\section*{Pull-in, release and adhesion hysteresis of a suspended nanotube switch}

I want three things from one lumped model: the gate voltage at which a suspended carbon-nanotube film closes onto its contact, the voltage at which it opens again, and the part that adhesion plays in the difference. The plan is to reduce the sign of the net force to the comparison of $V^2$ with a single function of position. Closing then follows from the shape of that function, and opening and hysteresis follow from it together with the adhesive pull.

\subsection*{1. Premises and conventions}

The moving electrode is a strip of many nanotubes lying side by side. I model it as a rigid, conducting flat plate that stays parallel to a fixed gate electrode.

\begin{itemize}
\item The coordinate $x$ is the displacement of the film towards the gate. At $x=0$ the spring is relaxed and the gap, which is vacuum, has height $g_0$. At displacement $x$ the gap is $g_0-x$.
\item The facing area is $A$. The field in the gap is uniform and fringing fields are left out.
\item The suspension is a linear spring of constant $k>0$, with force $-kx$.
\item An ideal source holds the voltage $V$ between film and gate. The electrostatic force will turn out to depend on $V^2$, so I take $V\ge 0$.
\item A rigid contact stops the film at $x=g_d$, with $0<g_d<g_0$. A gap $g_0-g_d$ to the gate therefore remains in the closed state. The contact exerts a force on the film only while they touch.
\item While they touch, the contact can push the film back with any force needed, and it can hold the film with a pull of at most $F_{\mathrm{adh}}\ge 0$. This pull vanishes as soon as the film has left the contact.
\item The motion is overdamped: the velocity is the net force divided by a positive damping constant $c$. I change the voltage in arbitrarily small steps and let the film settle after each one.
\end{itemize}

I call the switch closed when $x=g_d$ and open when $x<g_d$. The closing voltage $V_{\mathrm{on}}$ is the threshold met on a sweep upwards from zero with an open film. The release voltage $V_{\mathrm{RL}}$ is the threshold met on the way down with a closed film.

\subsection*{2. Electrostatic force}

I first hold the charge $Q$ on the film fixed. The uniform field is $Q/(\epsilon_0A)$ in magnitude. Its energy density is $\epsilon_0/2$ times the square of the field, and it fills the volume $A(g_0-x)$, so the field energy is
\begin{equation}
U(x,Q)=\frac{Q^2(g_0-x)}{2\epsilon_0A}.
\label{eq:energy}
\end{equation}
At fixed charge the source does no work, so the mechanical work done by the film comes from $U$ alone. The force along $+x$ is
\begin{equation}
F_{\mathrm e}=-\left(\frac{\partial U}{\partial x}\right)_{Q}=\frac{Q^2}{2\epsilon_0A}.
\label{eq:fq}
\end{equation}
This force is set by the charge present at that moment, whatever maintains it. With the source connected, the charge is $Q=\epsilon_0AV/(g_0-x)$, and therefore
\begin{equation}
F_{\mathrm e}(x,V)=\frac{\epsilon_0AV^2}{2(g_0-x)^2}.
\label{eq:fe}
\end{equation}
The sign is positive, so the film is pulled towards the gate. As a check, the capacitance $C=\epsilon_0A/(g_0-x)$ gives the same expression through $\tfrac12V^2\,dC/dx$, which is the force formula at fixed voltage.

\subsection*{3. One function that decides the direction of motion}

Away from the contact the net force is $F=F_{\mathrm e}-kx$. I take the electrostatic prefactor out of both terms:
\begin{equation}
F(x,V)=\frac{\epsilon_0A}{2(g_0-x)^2}\left[V^2-W(x)\right],
\qquad
W(x)=\frac{2k}{\epsilon_0A}\,x\,(g_0-x)^2 .
\label{eq:w}
\end{equation}
The prefactor is positive for $x<g_0$. The film moves towards the gate where $V^2>W(x)$, moves away from it where $V^2<W(x)$, and is in equilibrium where $V^2=W(x)$.

The product rule gives
\begin{equation}
\begin{aligned}
W'(x)&=\frac{2k}{\epsilon_0A}\left[(g_0-x)^2-2x(g_0-x)\right]\\
&=\frac{2k}{\epsilon_0A}(g_0-x)(g_0-3x).
\end{aligned}
\label{eq:wp}
\end{equation}
So $W$ rises from zero on $0\le x<g_0/3$, has its maximum at $x=g_0/3$, and falls on $g_0/3<x<g_0$.

\subsection*{4. Loss of stability at one third of the gap}

Let $x_{\mathrm e}$ be an equilibrium and $\delta$ a small departure from it. To first order, $c\,\dot\delta=F'(x_{\mathrm e})\,\delta$, where the prime is the derivative with respect to $x$ at fixed $V$. The bracket in \eqref{eq:w} vanishes at $x_{\mathrm e}$, so the derivative of the prefactor does not contribute. With \eqref{eq:wp},
\begin{equation}
F'(x_{\mathrm e})=-\frac{\epsilon_0A}{2(g_0-x_{\mathrm e})^2}\,W'(x_{\mathrm e})
=-k\,\frac{g_0-3x_{\mathrm e}}{g_0-x_{\mathrm e}} .
\label{eq:stab}
\end{equation}
For $x_{\mathrm e}<g_0/3$ the derivative is negative and $\delta$ decays. For $x_{\mathrm e}>g_0/3$ it is positive and $\delta$ grows. The stable equilibria of the free film therefore end at $x=g_0/3$. The voltage there is the pull-in voltage, $V_{\mathrm{PI}}^2=W(g_0/3)$:
\begin{equation}
V_{\mathrm{PI}}^2=\frac{2k}{\epsilon_0A}\cdot\frac{g_0}{3}\cdot\frac{4g_0^2}{9},
\qquad
V_{\mathrm{PI}}=\sqrt{\frac{8kg_0^3}{27\epsilon_0A}} .
\label{eq:vpi}
\end{equation}

I also want the stable position itself, since it tells me where the film goes after release. With $u=x/g_0$ and $v=V/V_{\mathrm{PI}}$, the equilibrium condition $V^2=W(x)$ becomes
\begin{equation}
u(1-u)^2=\frac{4}{27}v^2 .
\label{eq:cubic}
\end{equation}
I try $u=\tfrac43\sin^2\alpha$. Then
\begin{equation}
\begin{aligned}
u(1-u)^2&=\frac43\sin^2\alpha\left(1-\frac43\sin^2\alpha\right)^2\\
&=\frac{4}{27}\left(3\sin\alpha-4\sin^3\alpha\right)^2
=\frac{4}{27}\sin^2 3\alpha .
\end{aligned}
\label{eq:triple}
\end{equation}
The cubic is solved by $\sin3\alpha=v$. Taking $3\alpha=\arcsin v$ with $0\le v\le1$ keeps $\alpha$ between $0$ and $\pi/6$, and hence $u$ between $0$ and $1/3$. This is the stable branch:
\begin{equation}
x_{\mathrm s}(V)=\frac{4g_0}{3}\sin^2\!\left[\frac13\arcsin\frac{V}{V_{\mathrm{PI}}}\right].
\label{eq:xs}
\end{equation}
It starts at $x_{\mathrm s}=0$ for zero voltage and reaches $g_0/3$ at pull-in.

\subsection*{5. Closing with a contact in the way}

The contact restricts the open film to $0\le x<g_d$. What has to be overcome on the way up is the largest value of $W$ on the path:
\begin{equation}
V_{\mathrm{on}}^2=\max_{0\le x\le g_d}W(x).
\label{eq:max}
\end{equation}
I prove this from both sides.

Suppose first that $V^2$ exceeds the maximum. Then $V^2-W(x)$ is positive on the whole closed interval. Being continuous, it has a positive minimum there, and so has the net force. The velocity cannot fall below a positive bound, and the film reaches the contact in finite time.

Suppose next that the voltage has been raised from zero to a value whose square is still below the maximum. Since $W$ rises continuously from zero to its maximum on the path, there is a point $x_{\mathrm s}(V)<g_d$ on the rising part with $W(x_{\mathrm s})=V^2$. At every earlier, lower voltage the net force at this point was directed away from the gate, and at the present voltage it is zero. A film that started at $x=0$ has not crossed it. The switch is still open.

The position of the maximum depends on the travel. If $g_d\ge g_0/3$, the path contains the peak of $W$. If $g_d<g_0/3$, the function is still rising when the contact is met. Hence
\begin{equation}
V_{\mathrm{on}}=
\begin{cases}
(g_0-g_d)\sqrt{\dfrac{2kg_d}{\epsilon_0A}}, & g_d<g_0/3,\\
V_{\mathrm{PI}}, & g_d\ge g_0/3 .
\end{cases}
\label{eq:von}
\end{equation}
The two lines agree at $g_d=g_0/3$. With short travel the film follows its stable branch right up to the contact, and no pull-in occurs. With $g_d>g_0/3$ it leaves the stable branch at $g_0/3$ and covers the remaining distance $g_d-g_0/3$ without a stable resting point.

\subsection*{6. Force balance in the closed state and release}

Now the film rests at $x=g_d$. Let $R$ be the force of the contact on the film, counted positive when it pushes the film away from the gate. Equilibrium requires
\begin{equation}
R=F_{\mathrm e}(g_d,V)-kg_d .
\label{eq:r}
\end{equation}
A negative $R$ means that the contact is holding the film back, which it can do up to the pull $F_{\mathrm{adh}}$. The closed state therefore persists as long as $R\ge-F_{\mathrm{adh}}$, or
\begin{equation}
\frac{\epsilon_0AV^2}{2(g_0-g_d)^2}+F_{\mathrm{adh}}\ge kg_d .
\label{eq:hold}
\end{equation}
Just after closing this condition is met, because $V^2>V_{\mathrm{on}}^2\ge W(g_d)$ makes the electrostatic force alone larger than $kg_d$.

Lowering the voltage reduces the first term. Two cases arise.

\emph{Adhesion weaker than the spring,} $F_{\mathrm{adh}}<kg_d$. Equality in \eqref{eq:hold} is reached at a positive voltage, and below it the film leaves the contact:
\begin{equation}
V_{\mathrm{RL}}=(g_0-g_d)\sqrt{\frac{2(kg_d-F_{\mathrm{adh}})}{\epsilon_0A}} .
\label{eq:vrl}
\end{equation}

\emph{Adhesion at least as strong as the spring,} $F_{\mathrm{adh}}\ge kg_d$. Condition \eqref{eq:hold} then holds even at $V=0$, and the switch is stuck. Reversing the polarity does not help, since the electrostatic force contains $V^2$ and still pulls towards the gate. In the borderline case of equality, the film is held at $V=0$ with the adhesive pull fully used.

Thus a switch that can be opened needs a travel
\begin{equation}
g_d>\frac{F_{\mathrm{adh}}}{k}.
\label{eq:stick}
\end{equation}

\subsection*{7. Does the released film really stay open?}

Leaving the contact is not enough. I have to exclude an equilibrium just above the contact, or a pull that brings the film back. Let $V<V_{\mathrm{RL}}$. From \eqref{eq:vrl} and the definition of $W$,
\begin{equation}
V_{\mathrm{RL}}^2=W(g_d)-\frac{2F_{\mathrm{adh}}(g_0-g_d)^2}{\epsilon_0A}\le W(g_d),
\label{eq:vrlw}
\end{equation}
so $V^2<W(g_d)$. Once the film is free, adhesion is gone and the sign of $V^2-W(x)$ decides again.

For $g_d\le g_0/3$, $W$ increases between $x_{\mathrm s}(V)$ and $g_d$, so $W(x)>V^2$ for every $x$ in between. For $g_d>g_0/3$ I split the path at the peak. Between $g_d$ and $g_0/3$ the value of $W$ is at least $W(g_d)$, which exceeds $V^2$. Between $g_0/3$ and $x_{\mathrm s}(V)$ the rising part of $W$ lies above $W(x_{\mathrm s})=V^2$. In both cases the net force points away from the gate all the way to $x_{\mathrm s}(V)$, and the film settles there. Equation \eqref{eq:vrl} is therefore the threshold for a complete opening.

\subsection*{8. Two separate sources of hysteresis}

I subtract \eqref{eq:vrlw} from $V_{\mathrm{on}}^2$:
\begin{equation}
V_{\mathrm{on}}^2-V_{\mathrm{RL}}^2=
\underbrace{V_{\mathrm{on}}^2-W(g_d)}_{\text{pull-in}}
+\underbrace{\frac{2F_{\mathrm{adh}}(g_0-g_d)^2}{\epsilon_0A}}_{\text{adhesion}} .
\label{eq:split}
\end{equation}
For $g_d\le g_0/3$ the first part is zero, because there $V_{\mathrm{on}}^2=W(g_d)$. For $g_d\ge g_0/3$ it is
\begin{equation}
\begin{aligned}
V_{\mathrm{PI}}^2-W(g_d)&=\frac{2k}{\epsilon_0A}\left[\frac{4g_0^3}{27}-g_d(g_0-g_d)^2\right]\\
&=\frac{2k}{\epsilon_0A}\left(g_d-\frac{g_0}{3}\right)^2\left(\frac{4g_0}{3}-g_d\right).
\end{aligned}
\label{eq:geo}
\end{equation}
The squared factor reflects the maximum of $W$ at $g_0/3$, which makes this point a double zero of the difference. The last factor is positive, since $g_d<g_0$.

The reading is direct. With travel beyond one third of the gap there is hysteresis even for $F_{\mathrm{adh}}=0$. With travel up to one third, adhesion is its only source in this model, and without adhesion the switch closes and opens at the same voltage. For short travel the thresholds are related by
\begin{equation}
\frac{V_{\mathrm{RL}}}{V_{\mathrm{on}}}=\sqrt{1-\frac{F_{\mathrm{adh}}}{kg_d}},
\qquad F_{\mathrm{adh}}<kg_d,\quad g_d\le\frac{g_0}{3}.
\label{eq:short}
\end{equation}

When $V_{\mathrm{RL}}<V_{\mathrm{on}}$, any voltage strictly between the two leaves an open film open and a closed film closed. The state then records which threshold was crossed last.

\subsection*{9. The travel with the narrowest relative hysteresis}

Short travel removes the pull-in part but leaves little spring force against adhesion. I want the travel that makes $V_{\mathrm{RL}}/V_{\mathrm{on}}$ as large as possible for given $k$, $g_0$ and $F_{\mathrm{adh}}$. Let $u_d=g_d/g_0$ and $f=F_{\mathrm{adh}}/(kg_0)$, with $0<f<1$. I admit only $u_d>f$, so that the switch can open.

For $u_d\ge1/3$ the closing voltage is $V_{\mathrm{PI}}$, and dividing the square of \eqref{eq:vrl} by \eqref{eq:vpi} gives
\begin{equation}
\frac{V_{\mathrm{RL}}^2}{V_{\mathrm{PI}}^2}=\frac{27}{4}(1-u_d)^2(u_d-f).
\label{eq:ratio}
\end{equation}
The derivative of $(1-u_d)^2(u_d-f)$ is $(1-u_d)(1+2f-3u_d)$. It changes from positive to negative at
\begin{equation}
u_d^{*}=\frac{1+2f}{3},
\qquad
g_d^{*}=\frac{g_0}{3}+\frac{2F_{\mathrm{adh}}}{3k},
\label{eq:best}
\end{equation}
which lies between $1/3$ and $1$ and above $f$. There $1-u_d^{*}=2(1-f)/3$ and $u_d^{*}-f=(1-f)/3$, so that
\begin{equation}
\left.\frac{V_{\mathrm{RL}}}{V_{\mathrm{on}}}\right|_{g_d^{*}}=(1-f)^{3/2}.
\label{eq:bestratio}
\end{equation}

The short-travel side has to be compared as well. For $f<u_d\le1/3$, \eqref{eq:short} gives a squared ratio $1-f/u_d\le1-3f$. But
\begin{equation}
(1-f)^3-(1-3f)=f^2(3-f)>0 ,
\label{eq:compare}
\end{equation}
so no short travel does better. With adhesion present, the narrowest relative hysteresis is found slightly or far beyond one third of the gap, by the amount $2F_{\mathrm{adh}}/(3k)$.

\subsection*{10. Numerical illustration}

I take a model nanotube film with assumed parameters throughout: length 2000 nm, width 500 nm, gap 40 nm, spring constant 1 N/m and adhesive pull 6 × 10⁻⁹ N. The area is the product of length and width. The pull-in point lies at 13.3 nm, and \eqref{eq:vpi} gives $V_{\mathrm{PI}}$ = 1.46 V. By \eqref{eq:stick} the travel must exceed 6.00 nm, or the film sticks.

I compare three contact positions for this one film: an assumed short travel, the optimum from \eqref{eq:best}, and an assumed long travel. The third column is the release voltage with the adhesion set to zero.

\begin{center}
\begin{tabular}{ccccc}
\hline
$g_d$ (nm) & $V_{\mathrm{on}}$ (V) & $V_{\mathrm{RL}}$, $F_{\mathrm{adh}}=0$ (V) & $V_{\mathrm{RL}}$ (V) & $V_{\mathrm{RL}}/V_{\mathrm{on}}$\\
\hline
10 & 1.43 & 1.43 & 0.902 & 0.632\\
17.3 & 1.46 & 1.42 & 1.15 & 0.784\\
25 & 1.46 & 1.13 & 0.983 & 0.671\\
\hline
\end{tabular}
\end{center}

In the first row the hysteresis comes from adhesion alone. In the last row \eqref{eq:split} assigns 0.871 V$^2$ to pull-in and 0.305 V$^2$ to adhesion, so pull-in is the larger part. When this long-travel switch opens, \eqref{eq:xs} evaluated at its release voltage puts the film at a displacement of 3.15 nm. The middle row has the largest ratio of release to closing voltage, as \eqref{eq:bestratio} requires.

The closing voltage and the release voltage without adhesion coincide up to $g_d=g_0/3$ and separate beyond it, where $V_{\mathrm{on}}$ stays constant. Both are plotted against the travel $g_d$ for the same film, with its area, $g_0$ = 40 nm and $k$ = 1 N/m held fixed, together with the release voltage for $F_{\mathrm{adh}}$ = 6 × 10⁻⁹ N. This last curve starts from zero at the sticking limit, $g_d$ = 6.00 nm, and peaks at $g_d^{*}$.

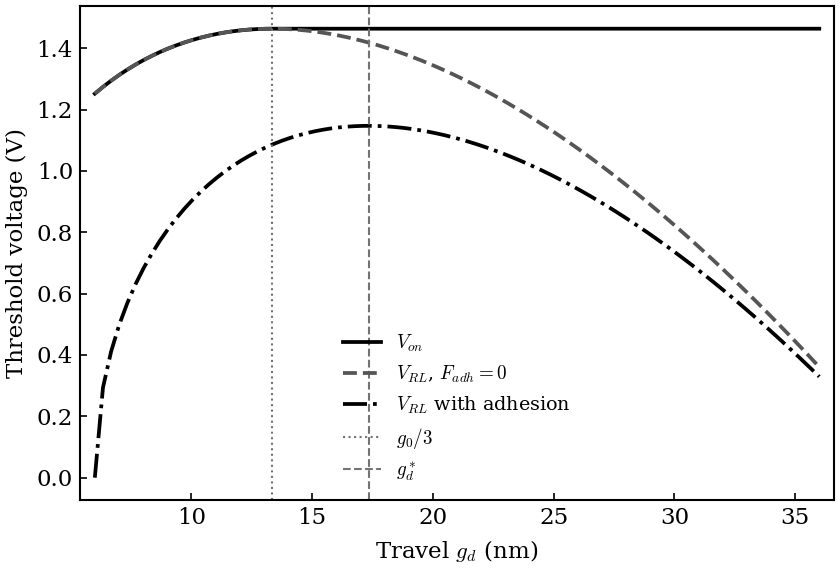

